# Counting the metal atoms in a volatile hydroxide

A solid oxide $\mathrm{MO}_z$ exposed to steam and oxygen can lose metal as gaseous molecules $\mathrm{M}_q\mathrm{O}_y\mathrm{H}_h$, where $q\ge 1$, $y$ and $h$ count the atoms in one molecule. We derive which combinations of these three numbers follow from the response of the vapour to the gas supply, and how the activity of the oxide supplies the missing one.

## Premises and conventions

1. Gas and solid are in equilibrium at one temperature $T$. A flowing gas leaves the solid saturated.
2. The gas is an ideal mixture. Species $i$ has the molar chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln\hat p_i$, where $R$ is the gas constant and $\hat p_i=p_i/p^\circ$ is the partial pressure divided by $p^\circ=1$ bar.
3. The oxide component has the fixed composition $\mathrm{MO}_z$ and the chemical potential $\mu_\mathrm{ox}=\mu_\mathrm{ox}^\circ(T)+RT\ln a$. The activity $a$ refers to the pure solid, so $a=1$ when that solid is present. Chemical potentials of solids are taken as independent of pressure.
4. The gas conditions stay within a range in which the solids are not reduced, oxidised or hydrated.
5. The metal-bearing molecules are dilute: their formation is taken to leave the pressures of steam, oxygen and inert carrier gas at the supplied values $p_\mathrm{w}$, $p_\mathrm{O}$ and $p_\mathrm{c}$.

The **steam exponent** of a molecule with partial pressure $p$ is $\partial\ln p/\partial\ln p_\mathrm{w}$ at fixed $T$, $a$ and $p_\mathrm{O}$. The **oxygen exponent** is $\partial\ln p/\partial\ln p_\mathrm{O}$ at fixed $T$, $a$ and $p_\mathrm{w}$.

## Step 1: Balance the reaction

The oxide is the sole source of metal, so one molecule requires $q$ oxide units:

$$q\,\mathrm{MO}_z+\alpha\,\mathrm{H_2O}+\beta\,\mathrm{O_2}\rightleftharpoons \mathrm{M}_q\mathrm{O}_y\mathrm{H}_h(\mathrm g).$$

The hydrogen balance is $2\alpha=h$, and the oxygen balance is $qz+\alpha+2\beta=y$. Solving them gives

$$\alpha=\frac h2,\qquad \beta=\frac12\left(y-qz-\frac h2\right).\tag{1}$$

A negative $\beta$ means that the reaction releases oxygen.

## Step 2: Impose equilibrium

At equilibrium the Gibbs energy is stationary with respect to the progress of the reaction. The chemical potential $\mu$ of the molecule therefore equals that of its ingredients:

$$\mu=q\mu_\mathrm{ox}+\alpha\mu_\mathrm{w}+\beta\mu_\mathrm{O}.$$

Insert premises 2 and 3, and collect the standard terms in $\Delta G^\circ=\mu^\circ-q\mu_\mathrm{ox}^\circ-\alpha\mu_\mathrm{w}^\circ-\beta\mu_\mathrm{O}^\circ$:

$$\ln\hat p=-\frac{\Delta G^\circ}{RT}+q\ln a+\alpha\ln\hat p_\mathrm{w}+\beta\ln\hat p_\mathrm{O}.$$

With the equilibrium constant $K(T)=\exp(-\Delta G^\circ/RT)$, this is the law of mass action,

$$\hat p=K\,a^{q}\,\hat p_\mathrm{w}^{\alpha}\,\hat p_\mathrm{O}^{\beta}.\tag{2}$$

The steam exponent is thus $\alpha$ and the oxygen exponent is $\beta$. Over the pure oxide the factor $a^q$ equals 1 for every $q$.

## Step 3: Add oxide units to the molecule

Add $k$ units of $\mathrm{MO}_z$, with $k$ and $kz$ whole numbers, to obtain $\mathrm{M}_{q+k}\mathrm{O}_{y+kz}\mathrm{H}_h$. By equation (1) its exponents are

$$\alpha'=\frac h2=\alpha,\qquad \beta'=\frac12\left[y+kz-(q+k)z-\frac h2\right]=\beta.\tag{3}$$

The added metal brings its own oxygen from the solid, so the terms in $k$ cancel. The larger molecule has its own equilibrium constant, but **its steam and oxygen exponents are unchanged**. This is the polymer ambiguity.

The converse also holds. Inverting equation (1) gives

$$h=2\alpha,\qquad y-qz=\alpha+2\beta.$$

Two molecules with the same exponents have equal $h$ and equal $y-qz$. If their metal counts differ by $k$, their oxygen counts differ by $kz$, so their formulas differ by $k$ oxide units. The two exponents therefore identify a **family** of formulas, whose members we label by $q$.

Controlling the oxygen pressure through a hydrogen–steam mixture leaves the ambiguity in place. Let $K_\mathrm{w}$ be the equilibrium constant of $\mathrm{H_2}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{H_2O}$ and $p_\mathrm{H}$ the hydrogen pressure. Then $\hat p_\mathrm{O}=[\hat p_\mathrm{w}/(K_\mathrm{w}\hat p_\mathrm{H})]^2$, and equation (2) becomes

$$\hat p=K K_\mathrm{w}^{-2\beta}\,a^q\,\hat p_\mathrm{w}^{\alpha+2\beta}\,\hat p_\mathrm{H}^{-2\beta}.$$

The new exponents are built from $\alpha$ and $\beta$, so they too are shared by the whole family.

## Step 4: Find what a mass loss measures

From here on, assume that the metal-bearing vapour consists of one family. Member $q$ has the pressure $p_q$ and the constant $K_q$, with $K_q=0$ for an absent member.

Pass an amount $N_\mathrm{c}$ of carrier gas over the solid. In an ideal mixture amounts are proportional to partial pressures, so the gas removes the amount $N_\mathrm{c}p_q/p_\mathrm{c}$ of member $q$. Each molecule takes $q$ oxide units, each of mass $m_\mathrm{ox}$, from the solid. With the Avogadro constant $N_\mathrm{A}$, the mass lost is

$$\Delta m=N_\mathrm{A}m_\mathrm{ox}N_\mathrm{c}\,\frac{P}{p_\mathrm{c}},\qquad P=\sum_q q\,p_q.\tag{4}$$

Weighing thus measures the metal-weighted pressure $P$. By equations (2) and (3) the gas factors are common to all terms:

$$P=p^\circ\,\hat p_\mathrm{w}^{\alpha}\,\hat p_\mathrm{O}^{\beta}\sum_q qK_q\,a^q.\tag{5}$$

At $a=1$ the constants enter through the single sum

$$S(T)=\sum_q qK_q.$$

Any two sets of constants with the same $S$ give the same mass loss at every steam and oxygen pressure. In particular, a vapour of monomers ($q=1$) with constant $K_1$ is matched by a vapour of dimers ($q=2$) with $K_2=K_1/2$.

This match can hold at all temperatures, for it requires $\Delta G_2^\circ=\Delta G_1^\circ+RT\ln2$. Since the reaction entropy is $-\mathrm d\Delta G^\circ/\mathrm dT$, that condition describes a dimer reaction with the same enthalpy and an entropy lower by $R\ln 2$. Without independent thermodynamic information, a temperature series of mass losses cannot separate the two cases.

## Step 5: Vary the activity

The remaining variable in equation (2) is $a$. At fixed temperature, steam pressure and oxygen pressure,

$$p_q(a)=p_q(1)\,a^q,\qquad \frac{\partial\ln p_q}{\partial\ln a}=q.\tag{6}$$

**The activity exponent is the number of metal atoms in the molecule.** Once $q$ is known, $h=2\alpha$ and $y=qz+\alpha+2\beta$ complete the formula.

To set a known activity, replace the pure oxide by a **buffer** of two pure solids: a second oxide X and a compound $\mathrm{X\cdot MO}_z$. Assume that X contributes nothing to the vapour. Equilibrium of $\mathrm X+\mathrm{MO}_z\rightleftharpoons\mathrm{X\cdot MO}_z$ requires

$$\mu_\mathrm{X}^\circ+\mu_\mathrm{ox}^\circ+RT\ln a=\mu_\mathrm{compound}^\circ.$$

Writing $\Delta G_\mathrm{b}^\circ=\mu_\mathrm{compound}^\circ-\mu_\mathrm{X}^\circ-\mu_\mathrm{ox}^\circ$ gives

$$a=\exp\left(\frac{\Delta G_\mathrm{b}^\circ}{RT}\right).\tag{7}$$

A compound that is stable against its two oxides has $\Delta G_\mathrm{b}^\circ<0$, and hence $a<1$. No gas takes part in this reaction, so $a$ is independent of the gas supply as long as both solids remain.

## Step 6: Treat a mixture of members

Let $w_q=qp_q/P$ be the fraction of the transported metal carried by member $q$. Differentiating the sum in equation (4) with the help of equation (6) gives the slope

$$\bar q\equiv\frac{\partial\ln P}{\partial\ln a}=\frac{\sum_q q^2p_q}{P}=\sum_q q\,w_q.\tag{8}$$

The slope is the mean metal count, weighted by the metal carried. Because $\ln w_q=\ln(qp_q)-\ln P$, we have $\partial w_q/\partial\ln a=w_q(q-\bar q)$, and a second differentiation gives

$$\frac{\partial\bar q}{\partial\ln a}=\sum_q q^2w_q-\bar q^{\,2}=\sum_q w_q(q-\bar q)^2\ge0.$$

This variance vanishes if and only if a single member is present. A straight plot of $\ln P$ against $\ln a$ therefore identifies one value of $q$, whereas a mixture gives a curve that steepens with rising activity.

Now assume that the family contains no members beyond monomer and dimer. Let $f=2K_2/S$ be the dimer's share of the metal at $a=1$. By equations (4) and (5), the ratio of mass losses over the buffer and over the pure oxide, under the same gas conditions, is

$$r=\frac{K_1a+2K_2a^2}{S}=(1-f)\,a+f\,a^2.$$

This relation is linear in $f$, and for $0<a<1$ it has the solution

$$f=\frac{a-r}{a(1-a)},\qquad K_1=(1-f)\,S,\qquad K_2=\frac{fS}{2}.\tag{9}$$

Two mass losses at known activities thus determine both constants. A relative error $\varepsilon$ in $r$ shifts $f$ by $-r\varepsilon/[a(1-a)]$.

## Numerical illustration: WO₂(OH)₂ or W₂O₅(OH)₂ over WO₃

Consider a tungsten oxide film in wet process gas, so that $z=3$. The molecule $\mathrm{WO_2(OH)_2}$ has $(q,y,h)=(1,4,2)$, and $\mathrm{W_2O_5(OH)_2}$ has $(2,7,2)$. They differ by one $\mathrm{WO_3}$ unit and are the monomer and dimer of one family in the sense used above. Equation (1) gives $\alpha=1$ and $\beta=0$ for both:

$$\mathrm{WO_3+H_2O\rightleftharpoons WO_2(OH)_2},$$

$$\mathrm{2\,WO_3+H_2O\rightleftharpoons W_2O_5(OH)_2}.$$

Take a model system at 1300 K with an assumed sum $S$ of 2.0 × 10⁻⁴ and an assumed buffer energy $\Delta G_\mathrm{b}^\circ$ of −15 kJ/mol. The results below belong to this model and are not data for real tungsten oxide. Equation (7) gives a buffer activity of 0.250.

The reference run uses 0.4 bar of steam and 0.1 bar of oxygen. Every run passes 1 mol of carrier gas at a partial pressure of 0.5 bar, and the mass of a $\mathrm{WO_3}$ unit is 231.84 amu. Equation (5) gives a metal-weighted pressure of 8 Pa for the reference run.

The monomer alone would have $K_1=S$, and the dimer alone $K_2=S/2$. Equations (4) and (5) then predict these mass losses:

| Run | WO₂(OH)₂ alone (mg) | W₂O₅(OH)₂ alone (mg) |
|---|---|---|
| Pure oxide, reference gas | 37.1 | 37.1 |
| Pure oxide, steam lowered to 0.2 bar | 18.5 | 18.5 |
| Pure oxide, oxygen raised to 0.4 bar | 37.1 | 37.1 |
| Buffer, reference gas | 9.26 | 2.31 |

The two candidates agree in all three runs over the pure oxide. Over the buffer they differ by the factor $1/a$, which is 4.01.

Suppose that the buffered run gives a made-up reading of 6.5 mg, which lies between the two predictions. The ratio $r$ is then 0.175, and equation (9) gives a dimer share $f$ of 0.397. An error of 2 % in $r$ would shift this share by 0.019. The slope $\bar q$ of equation (8) falls from 1.40 over the pure oxide to 1.14 over the buffer.

Step 6 is illustrated by a logarithmic plot of mass loss against activity, at 1300 K with 0.4 bar of steam, 0.1 bar of oxygen and the same carrier gas as before. The monomer alone and the dimer alone give straight lines of slope 1 and 2, which meet at $a=1$, so the pure oxide cannot tell them apart. The mixture with $f$ equal to 0.397 lies between them, passes through the reading at the buffer activity, and steepens as $a$ rises.

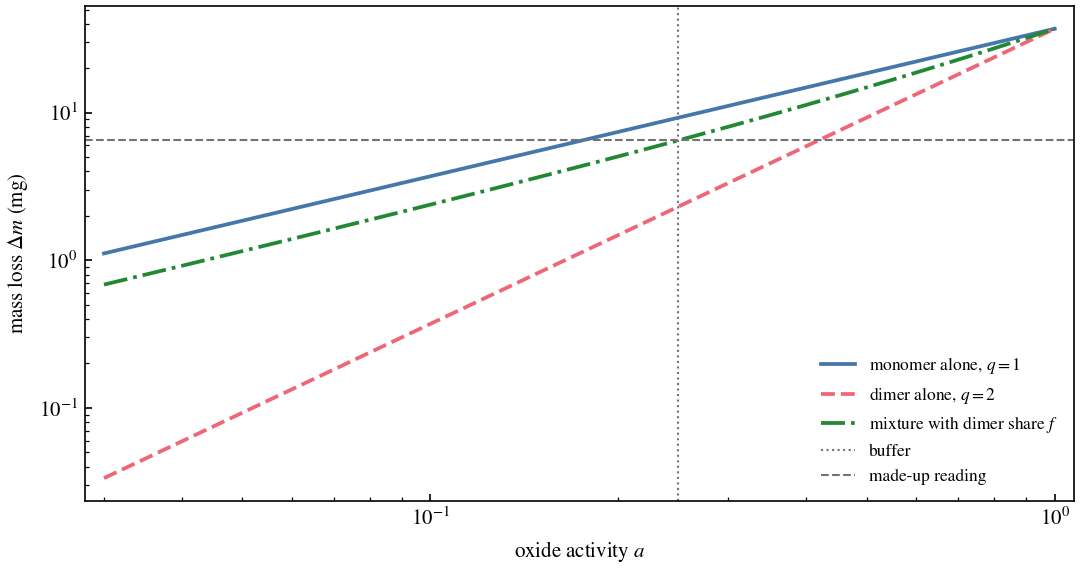

The constants follow as 1.21 × 10⁻⁴ for $K_1$ and 3.97 × 10⁻⁵ for $K_2$. The model vapour over pure $\mathrm{WO_3}$ in the reference gas therefore contains 4.82 Pa of $\mathrm{WO_2(OH)_2}$ and 1.59 Pa of $\mathrm{W_2O_5(OH)_2}$.